# Contraction and single-sum rules for the 9j symbol

Four angular momenta can be added in different orders, and each order supplies an orthonormal basis of the same state space. The 9j symbol is, apart from a normalisation factor, the overlap of two such bases. We first write it as a single sum over products of three 6j symbols. Two rules follow from that expansion. The contraction rule turns a sum over a 9j and a 6j symbol into a product of two 6j symbols. The single-sum rule reduces a weighted sum of 9j symbols to one fraction. We then apply both to the $3p\,nf$ configuration of the neutral silicon atom, Si I.

## 1. Premises and conventions

**Angular momenta.** Angular momenta are measured in units of $\hbar$. Each quantum number $j$ is a non-negative integer or half-integer, and its multiplet contains

$$[j]=2j+1$$

states, labelled by the projection $m=-j,\dots,j$. The angular momenta to be added act on different factors of a tensor product, so they commute with one another.

**Triads.** Three numbers $(p\,q\,u)$ form a triad if $|p-q|\le u\le p+q$ and $p+q+u$ is an integer. We set $\Delta(pqu)=1$ for a triad and $\Delta(pqu)=0$ otherwise. Every sum below runs over all values that the triads allow, so every sum is finite. Because $2p$ is an integer and the sum of a triad is an integer, signs can be simplified with

$$(-1)^{4p}=1,\qquad (-1)^{2(p+q+u)}=1,\qquad (-1)^{2p+2q}=(-1)^{2u}. \tag{1}$$

**Coupling two angular momenta.** The ket $|(pq)u\rangle$ is the state of resultant $u$ built from $p$ and $q$ with Clebsch–Gordan coefficients in the Condon–Shortley convention. These coefficients are real and form an orthogonal matrix. Their exchange symmetry says that reversing the order of coupling costs a sign:

$$|(qp)u\rangle=(-1)^{p+q-u}\,|(pq)u\rangle. \tag{2}$$

A coupled multiplet behaves under rotations like a single angular momentum, so it can be coupled again. By the Wigner–Eckart theorem for the identity operator, the overlap of two coupled states vanishes unless their totals and projections agree, and it does not depend on the projection. We therefore omit the projection from the kets.

**The 6j symbol.** Three angular momenta $p,q,r$ can reach a total $t$ through the resultant $u$ of $p$ and $q$, or through the resultant $v$ of $q$ and $r$. The overlap of the two bases defines the 6j symbol:

$$\langle (pq)u,r;t\,|\,p,(qr)v;t\rangle=(-1)^{p+q+r+t}\sqrt{[u][v]}\begin{Bmatrix}p&q&u\\ r&t&v\end{Bmatrix}. \tag{3}$$

The symbol is zero unless $(pqu)$, $(urt)$, $(qrv)$ and $(ptv)$ are all triads. When they are, its value is given by Racah's formula,

$$\begin{Bmatrix}p&q&u\\ r&t&v\end{Bmatrix}=D(pqu)D(urt)D(qrv)D(ptv)\sum_z\frac{(-1)^z\,(z+1)!}{\prod_{i=1}^{4}(z-\alpha_i)!\,\prod_{k=1}^{3}(\beta_k-z)!}, \tag{4}$$

where

$$D(pqu)=\sqrt{\frac{(p+q-u)!\,(p-q+u)!\,(q+u-p)!}{(p+q+u+1)!}}.$$

The $\alpha_i$ are the sums of the four triads. The $\beta_k$ are the sums of the four entries in each of the three pairs of columns. The integer $z$ takes all values for which no factorial has a negative argument.

Two operations rearrange the triads among themselves and the $\beta_k$ among themselves, and so leave (4) unchanged. One is any permutation of the columns. The other is the exchange of upper and lower entries in two columns at once. We call these the 6j symmetries.

**The 9j symbol.** Four angular momenta $j_1,j_2,j_4,j_5$ can be paired in the two ways

$$|A\rangle=|(j_1j_2)j_3,(j_4j_5)j_6;j_9\rangle,\qquad |B\rangle=|(j_1j_4)j_7,(j_2j_5)j_8;j_9\rangle.$$

Their overlap defines the 9j symbol:

$$\langle A|B\rangle=\sqrt{[j_3][j_6][j_7][j_8]}\begin{Bmatrix}j_1&j_2&j_3\\ j_4&j_5&j_6\\ j_7&j_8&j_9\end{Bmatrix}. \tag{5}$$

The first two rows list the pairs in $|A\rangle$, and the first two columns list the pairs in $|B\rangle$. The symbol is zero unless every row and every column is a triad. All these overlaps are real, so bra and ket may be interchanged.

## 2. Two properties of the 6j symbol

### Orthogonality

For fixed $p,q,r,t$, the states $|(pq)u,r;t\rangle$ form a complete orthonormal set. Insert this set between two states of the other basis:

$$\sum_u\langle p,(qr)v;t|(pq)u,r;t\rangle\,\langle (pq)u,r;t|p,(qr)v';t\rangle=\delta_{vv'}.$$

This holds when the two outer states exist. Substitute (3) for both factors. The two signs are equal and multiply to one, which leaves

$$\sum_u[u]\begin{Bmatrix}p&q&u\\ r&t&v\end{Bmatrix}\begin{Bmatrix}p&q&u\\ r&t&v'\end{Bmatrix}=\frac{\delta_{vv'}}{[v]}\,\Delta(ptv)\,\Delta(qrv). \tag{6}$$

The $\Delta$ factors extend the formula to the case in which an outer state does not exist, for then both sides are zero.

### A trace identity

Take three angular momenta $b$, $d$ and $b'$, where $b'$ has the same magnitude as $b$, and let $(bdf)$ be a triad. Let $P$ project onto the states in which the first two are coupled to $f$. Let $X$ exchange the states of the first and third, so that $X|m_1,m_2,m_3\rangle=|m_3,m_2,m_1\rangle$. A trace is the same in every basis, and we evaluate the trace of $XP$ in two of them.

In the uncoupled basis,

$$\mathrm{Tr}(XP)=\sum_{m_1m_2m_3}\langle m_3,m_2,m_1|P|m_1,m_2,m_3\rangle.$$

The projector acts as the identity on the third factor, which forces $m_3=m_1$. What remains is the trace of $P$ over the first two factors. This is the number of states in the multiplet $f$, so $\mathrm{Tr}(XP)=[f]$.

In the coupled basis, the states that $P$ retains are $|(bd)f,b';y\rangle$, with $[y]$ projections for each total $y$. Apply $X$ and then use (2) twice, once for the inner pair and once for the outer pair:

$$X|(bd)f,b';y\rangle=|(b'd)f,b;y\rangle=(-1)^{b+d-f}(-1)^{f+b-y}\,|b,(db')f;y\rangle.$$

The overlap with $\langle(bd)f,b';y|$ is given by (3), which brings a further sign $(-1)^{2b+d+y}$. The three exponents add to $4b+2d$. Since $(bdf)$ and $(byf)$ are both triads, (1) turns this sign into $(-1)^{2y}$. The diagonal element of $X$ is therefore

$$(-1)^{2y}\,[f]\begin{Bmatrix}b&d&f\\ b&y&f\end{Bmatrix}.$$

Multiply by $[y]$, sum over $y$, equate the result to $[f]$ and divide by $[f]$:

$$\sum_y(-1)^{2y}[y]\begin{Bmatrix}b&d&f\\ b&y&f\end{Bmatrix}=\Delta(bdf). \tag{7}$$

If $(bdf)$ is not a triad, every term on the left vanishes, as the right side states.

## 3. The 9j symbol as a single sum

The states $|A\rangle$ and $|B\rangle$ can be compared once $j_1$ has been detached from its partner in each. The other three angular momenta then form a resultant, which we call $y$.

**Step 1: detach $j_1$ in $|A\rangle$.** Treat $j_6$ as a single angular momentum and apply (3) to $j_1,j_2,j_6$:

$$|A\rangle=\sum_y(-1)^{j_1+j_2+j_6+j_9}\sqrt{[j_3][y]}\begin{Bmatrix}j_1&j_2&j_3\\ j_6&j_9&y\end{Bmatrix}|j_1,(j_2j_6)y;j_9\rangle.$$

**Step 2: detach $j_1$ in $|B\rangle$.** Treat $j_8$ as a single angular momentum and apply (3) to $j_1,j_4,j_8$:

$$|B\rangle=\sum_{y'}(-1)^{j_1+j_4+j_8+j_9}\sqrt{[j_7][y']}\begin{Bmatrix}j_1&j_4&j_7\\ j_8&j_9&y'\end{Bmatrix}|j_1,(j_4j_8)y';j_9\rangle.$$

**Step 3: take the overlap of the new kets.** Each of them couples $j_1$ to a state of the three angular momenta $j_2,j_4,j_5$. The overlap of these inner states vanishes unless $y'=y$, and it does not depend on their projection. The Clebsch–Gordan coefficients that attach $j_1$ are then the same on both sides, and their squares sum to one. We are left with

$$O_y=\langle j_2,(j_4j_5)j_6;y\,|\,j_4,(j_2j_5)j_8;y\rangle.$$

To bring this into the form (3), reverse the pair $(j_4j_5)$ in the bra and move $j_4$ behind $j_8$ in the ket. By (2), these changes cost $(-1)^{j_4+j_5-j_6}$ and $(-1)^{j_4+j_8-y}$. Both states now have the order $j_2,j_5,j_4$, and (3) gives

$$O_y=(-1)^{j_4+j_5-j_6}(-1)^{j_4+j_8-y}(-1)^{j_2+j_5+j_4+y}\sqrt{[j_6][j_8]}\begin{Bmatrix}j_2&j_5&j_8\\ j_4&y&j_6\end{Bmatrix}.$$

**Step 4: collect the factors.** The five exponents from steps 1 to 3 add to

$$2(j_2+j_5+j_8)+4j_4+2(j_1+j_9).$$

By (1), the first two terms contribute no sign, because $(j_2j_5j_8)$ is a triad. The last term gives $(-1)^{2y}$, because $(j_1j_9y)$ is a triad. The square roots multiply to $[y]\sqrt{[j_3][j_6][j_7][j_8]}$, and this root cancels the one in (5). Finally, the 6j symmetries give

$$\begin{Bmatrix}j_1&j_2&j_3\\ j_6&j_9&y\end{Bmatrix}=\begin{Bmatrix}j_3&j_6&j_9\\ y&j_1&j_2\end{Bmatrix}. \tag{8}$$

The result is the **single-sum expansion**

$$\begin{Bmatrix}j_1&j_2&j_3\\ j_4&j_5&j_6\\ j_7&j_8&j_9\end{Bmatrix}=\sum_y(-1)^{2y}[y]\begin{Bmatrix}j_1&j_4&j_7\\ j_8&j_9&y\end{Bmatrix}\begin{Bmatrix}j_2&j_5&j_8\\ j_4&y&j_6\end{Bmatrix}\begin{Bmatrix}j_3&j_6&j_9\\ y&j_1&j_2\end{Bmatrix}. \tag{9}$$

The index $y$ must form a triad with each of the pairs $(j_1,j_9)$, $(j_2,j_6)$ and $(j_4,j_8)$.

### Exchanging rows and columns

Let $\Sigma$ be the sum of all nine entries. It is an integer, because each row is a triad. Exchanging the first two rows reverses the outer coupling in $|A\rangle$ and both inner couplings in $|B\rangle$. By (2), the sign has the exponent

$$(j_3+j_6-j_9)+(j_1+j_4-j_7)+(j_2+j_5-j_8)=\Sigma-2(j_7+j_8+j_9),$$

so it equals $(-1)^\Sigma$. Exchanging the first two columns does the same with the roles of $|A\rangle$ and $|B\rangle$ interchanged, and it also gives $(-1)^\Sigma$. When both exchanges are made, the signs cancel:

$$\begin{Bmatrix}j_1&j_2&j_3\\ j_4&j_5&j_6\\ j_7&j_8&j_9\end{Bmatrix}=\begin{Bmatrix}j_5&j_4&j_6\\ j_2&j_1&j_3\\ j_8&j_7&j_9\end{Bmatrix}. \tag{10}$$

## 4. The contraction rule

On the right of (9), the entry $j_3$ appears in the last 6j symbol and in neither of the other two. Orthogonality can therefore remove that symbol. Multiply (9) by $[j_3]$ and by a copy of the last symbol in which $y$ is replaced by a fixed value $x$, and sum over $j_3$.

Both sums are finite, so we may do the sum over $j_3$ first. By (8) and (6) it is

$$\sum_{j_3}[j_3]\begin{Bmatrix}j_3&j_6&j_9\\ y&j_1&j_2\end{Bmatrix}\begin{Bmatrix}j_3&j_6&j_9\\ x&j_1&j_2\end{Bmatrix}=\frac{\delta_{xy}}{[x]}\,\Delta(j_1j_9x)\,\Delta(j_2j_6x).$$

The Kronecker delta selects the term $y=x$, and the factor $1/[x]$ cancels the weight $[y]$. The two $\Delta$ factors can be dropped, because the first remaining 6j symbol already requires the triad $(j_1j_9x)$ and the second requires $(j_2j_6x)$. This gives the **contraction rule**

$$\sum_{j_3}[j_3]\begin{Bmatrix}j_1&j_2&j_3\\ j_4&j_5&j_6\\ j_7&j_8&j_9\end{Bmatrix}\begin{Bmatrix}j_3&j_6&j_9\\ x&j_1&j_2\end{Bmatrix}=(-1)^{2x}\begin{Bmatrix}j_1&j_4&j_7\\ j_8&j_9&x\end{Bmatrix}\begin{Bmatrix}j_2&j_5&j_8\\ j_4&x&j_6\end{Bmatrix}. \tag{11}$$

The prefactor is $+1$ for integer $x$ and $-1$ for half-integer $x$.

## 5. The single-sum rule

Now take a 9j symbol in which both coupling schemes have the same intermediate values $e$ and $f$, and call the total $x$. The expansion (9) reads

$$\begin{Bmatrix}a&b&e\\ c&d&f\\ e&f&x\end{Bmatrix}=\sum_y(-1)^{2y}[y]\begin{Bmatrix}a&c&e\\ f&x&y\end{Bmatrix}\begin{Bmatrix}b&d&f\\ c&y&f\end{Bmatrix}\begin{Bmatrix}e&f&x\\ y&a&b\end{Bmatrix}.$$

Multiply by $[x]$ and sum over $x$. The total $x$ occurs in the first and third 6j symbols. The 6j symmetries bring the first into the same arrangement as the third, with $c$ in place of $b$, and (6) then applies:

$$\sum_x[x]\begin{Bmatrix}e&f&x\\ y&a&c\end{Bmatrix}\begin{Bmatrix}e&f&x\\ y&a&b\end{Bmatrix}=\frac{\delta_{bc}}{[b]}\,\Delta(abe)\,\Delta(byf).$$

We may now set $c=b$ in the middle symbol. That symbol contains the triad $(byf)$, so $\Delta(byf)$ can be dropped:

$$\sum_x[x]\begin{Bmatrix}a&b&e\\ c&d&f\\ e&f&x\end{Bmatrix}=\frac{\delta_{bc}}{[b]}\,\Delta(abe)\sum_y(-1)^{2y}[y]\begin{Bmatrix}b&d&f\\ b&y&f\end{Bmatrix}.$$

The remaining sum is the trace identity (7). We obtain the **single-sum rule**

$$\sum_x[x]\begin{Bmatrix}a&b&e\\ c&d&f\\ e&f&x\end{Bmatrix}=\frac{\delta_{bc}}{2b+1}\,\Delta(abe)\,\Delta(bdf). \tag{12}$$

When $(abe)$ and $(bdf)$ are triads, the right side is $\delta_{bc}/(2b+1)$. Under the premises of section 1, the rules (11) and (12) hold for all integer and half-integer arguments.

For $b=c$, the rule fixes the trace of an exchange operator. Let $X_{bc}$ exchange the states of $b$ and $c$. It turns $|(ab)e,(cd)f;x\rangle$ into $|(ac)e,(bd)f;x\rangle$. By (5), its diagonal element $\langle X_{bc}\rangle_x$ is $[e][f]$ times the 9j symbol in (12). For any existing pair of multiplets $e$ and $f$, therefore,

$$\sum_x[x]\,\langle X_{bc}\rangle_x=\frac{[e][f]}{[b]}. \tag{13}$$

## 6. From LS to jK coupling in Si I 3p nf

We describe the atom by the single configuration $3p\,nf$ outside closed shells, with $n\ge4$ and one radial function for each shell. The closed shells carry no angular momentum. The core electron $3p$ has $l_c=1$ and $s_c=1/2$, and the outer electron $nf$ has $l_o=3$ and $s_o=1/2$.

The $p$ and $f$ orbitals are orthogonal, so the exchange terms vanish in any overlap of two antisymmetrised states. We can therefore compute overlaps with product states that assign one electron to each shell. The normalised radial functions contribute a factor of one, so the overlaps do not depend on $n$.

Three bases for a total angular momentum $J$ are needed:

- **LS coupling**, $|(l_cl_o)L,(s_cs_o)S;J\rangle$, adds the two orbital momenta to $L$ and the two spins to $S$.
- **jj coupling**, $|(l_cs_c)j_c,(l_os_o)j_o;J\rangle$, first forms the total of each electron.
- **jK coupling**, $|(j_cl_o)K,s_o;J\rangle$, adds the outer orbital momentum to the core total $j_c$ to form $K$, and adds the outer spin last.

### The projection coefficient

Let $T$ be the overlap of a jK state with an LS state of the same $J$. Insert the complete jj basis between them. States with different $j_c$ are orthogonal, so a single sum remains:

$$T=\sum_{j_o}U_{j_o}V_{j_o}.$$

The overlap of the jK state with a jj state follows from (3), and the overlap of that jj state with the LS state follows from (5):

$$U_{j_o}=(-1)^{j_c+l_o+s_o+J}\sqrt{[K][j_o]}\begin{Bmatrix}j_c&l_o&K\\ s_o&J&j_o\end{Bmatrix},$$

$$V_{j_o}=\sqrt{[j_c][j_o][L][S]}\begin{Bmatrix}l_c&s_c&j_c\\ l_o&s_o&j_o\\ L&S&J\end{Bmatrix}.$$

The two factors $\sqrt{[j_o]}$ combine into the weight that the contraction rule requires. Equation (10) moves $j_o$ to the upper right corner of the 9j symbol, and the 6j symmetries rearrange the other factor. The part of $T$ that depends on $j_o$ becomes

$$\sum_{j_o}[j_o]\begin{Bmatrix}s_o&l_o&j_o\\ s_c&l_c&j_c\\ S&L&J\end{Bmatrix}\begin{Bmatrix}j_o&j_c&J\\ K&s_o&l_o\end{Bmatrix}.$$

This is the left side of (11) with $j_3=j_o$ and $x=K$. Hence

$$T=(-1)^{(j_c+l_o+K)+(s_o+J+K)}\sqrt{[j_c][K][L][S]}\begin{Bmatrix}s_o&s_c&S\\ L&J&K\end{Bmatrix}\begin{Bmatrix}l_o&l_c&L\\ s_c&K&j_c\end{Bmatrix}. \tag{14}$$

Both 6j symbols contain the triad $(L\,s_c\,K)$. The coefficient therefore vanishes unless $K=L\pm1/2$. Its square is the probability of finding the values $L$ and $S$ in the jK state.

### A sum rule for the singlet weight

The singlet weight $w$ of a state is the probability of finding $S=0$. By (2), the operator $X_s$ that exchanges the two spins has the eigenvalue $-1$ for $S=0$ and $+1$ for $S=1$. It follows that $w=(1-\langle X_s\rangle)/2$.

Apply (13) to the jj states with $a=l_c$, $b=s_c$, $c=s_o$, $d=l_o$, $e=j_c$ and $f=j_o$. Reversing the pair $(l_os_o)$ gives the same sign in bra and ket, so it leaves the diagonal element unchanged. With $[b]=2$ we find $\sum_J[J]\langle X_s\rangle=[j_c][j_o]/2$. Counting states gives $\sum_J[J]=[j_c][j_o]$, and so

$$\sum_J[J]\,w=\tfrac14\,[j_c][j_o].$$

Now sum over $j_o$, using $\sum[j_o]=2[l_o]$. The result is the trace of the singlet projector over all states with the given $j_c$. The jK states with that $j_c$ span the same subspace and give the same trace:

$$\sum_{K,J}[J]\,w(j_c,K,J)=\tfrac12\,[j_c][l_o]. \tag{15}$$

Here $w(j_c,K,J)$ is the square of (14) for $S=0$ and $L=J$.

## 7. Numerical illustration

The $3p\,nf$ configuration contains $[l_c][s_c][l_o][s_o]$ = 84 states. We label LS levels by ${}^{2S+1}L_J$, with the letters $D,F,G$ for $L=2,3,4$. For $J=3$ there are four: ${}^1F_3$, ${}^3D_3$, ${}^3F_3$ and ${}^3G_3$. The four jK levels with $J=3$ have $j_c=1/2$ or $3/2$ and $K=5/2$ or $7/2$. The numbers below describe these pure basis states, with the coupling orders of section 6.

Consider the overlap of the level $j_c=3/2$, $K=7/2$ with ${}^3F_3$. The route through the jj basis has two terms, with each 9j symbol evaluated from (9):

| $j_o$ | 9j symbol | $V_{j_o}$ | $U_{j_o}$ | Product |
|---|---|---|---|---|
| 5/2 | 0.03137 | 0.7043 | 0.9583 | 0.6749 |
| 7/2 | -0.01458 | -0.3780 | 0.2857 | -0.1080 |

The products add to 0.5669. In the contracted form (14), the sign is negative, the square root is 25.923, and the two 6j symbols are -0.13363 and 0.16366. Their product is 0.5669, the same value.

Equation (14) gives the whole $J=3$ block, an orthogonal matrix whose four zeros follow from the condition $K=L\pm1/2$:

| $j_c$ | $K$ | ${}^1F_3$ | ${}^3D_3$ | ${}^3F_3$ | ${}^3G_3$ |
|---|---|---|---|---|---|
| 1/2 | 5/2 | -0.4364 | 0.7454 | 0.5040 | 0 |
| 1/2 | 7/2 | 0.3780 | 0 | 0.3273 | 0.8660 |
| 3/2 | 5/2 | 0.4880 | 0.6667 | -0.5634 | 0 |
| 3/2 | 7/2 | 0.6547 | 0 | 0.5669 | -0.5000 |

Squaring the last row shows that this level consists of 42.9 % ${}^1F_3$, 32.1 % ${}^3F_3$ and 25.0 % ${}^3G_3$.

The sum rule (15) involves the singlet weights of all twelve jK levels, two for each pair of $j_c$ and $K$. The weights for $J=1$ and $J=5$ vanish, because a singlet needs $L=J$ and $L$ is 2, 3 or 4. The others follow from (14):

| $j_c$ | $K$ | $w$ for $J=K-1/2$ | $w$ for $J=K+1/2$ | $\sum_J[J]\,w$ |
|---|---|---|---|---|
| 1/2 | 5/2 | 0.3333 | 0.1905 | 3.000 |
| 1/2 | 7/2 | 0.1429 | 0.3333 | 4.000 |
| 3/2 | 3/2 | 0 | 0.4000 | 2.000 |
| 3/2 | 5/2 | 0.2667 | 0.2381 | 3.000 |
| 3/2 | 7/2 | 0.4286 | 0.1111 | 4.000 |
| 3/2 | 9/2 | 0.5556 | 0 | 5.000 |

The last column adds to 7.000 for $j_c=1/2$ and to 14.000 for $j_c=3/2$. These are the values of $[j_c][l_o]/2$ required by (15). The two core levels carry 28 and 56 states, so the mean singlet weight is $1/4$ for each of them.

The sum rule (15) adds the contributions $[J]\,w$ of the single levels, which the figure shows against $K$ for $j_c=3/2$ and $l_o=3$. As $K$ grows, the singlet character passes from the level $J=K+1/2$ to the level $J=K-1/2$, while the sum for each pair lies on the line $[K]/2$. Each pair has $2[K]$ states and thus a mean singlet weight of $1/4$ by itself, and the four sums add to the required 14.

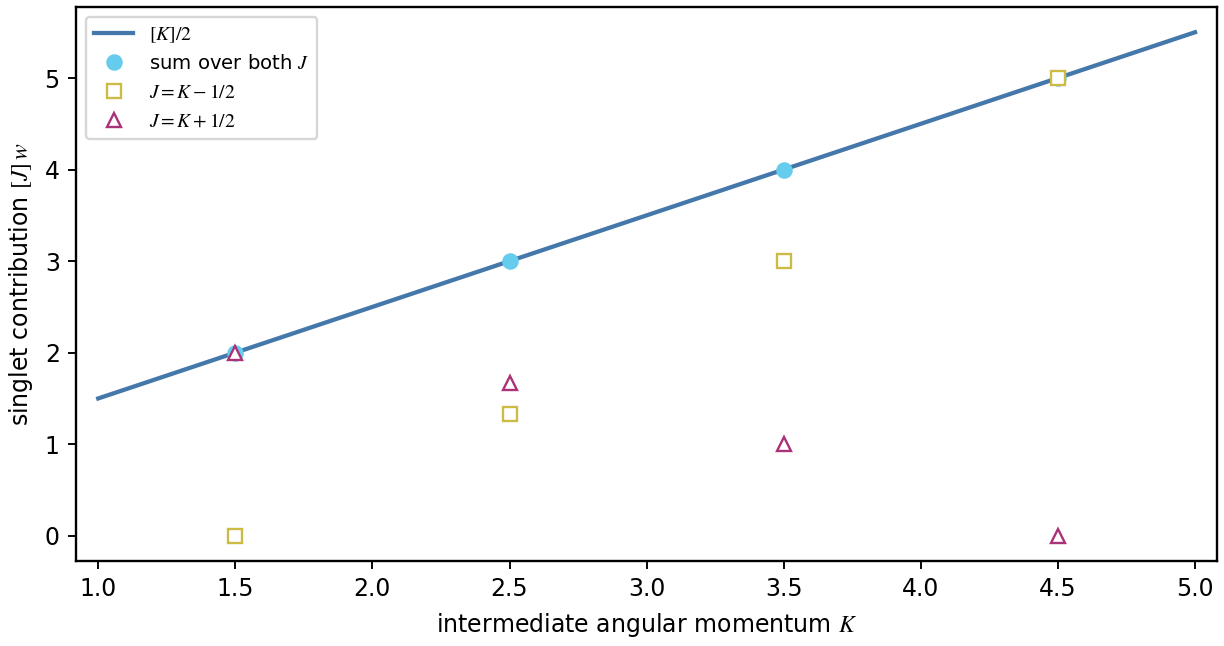

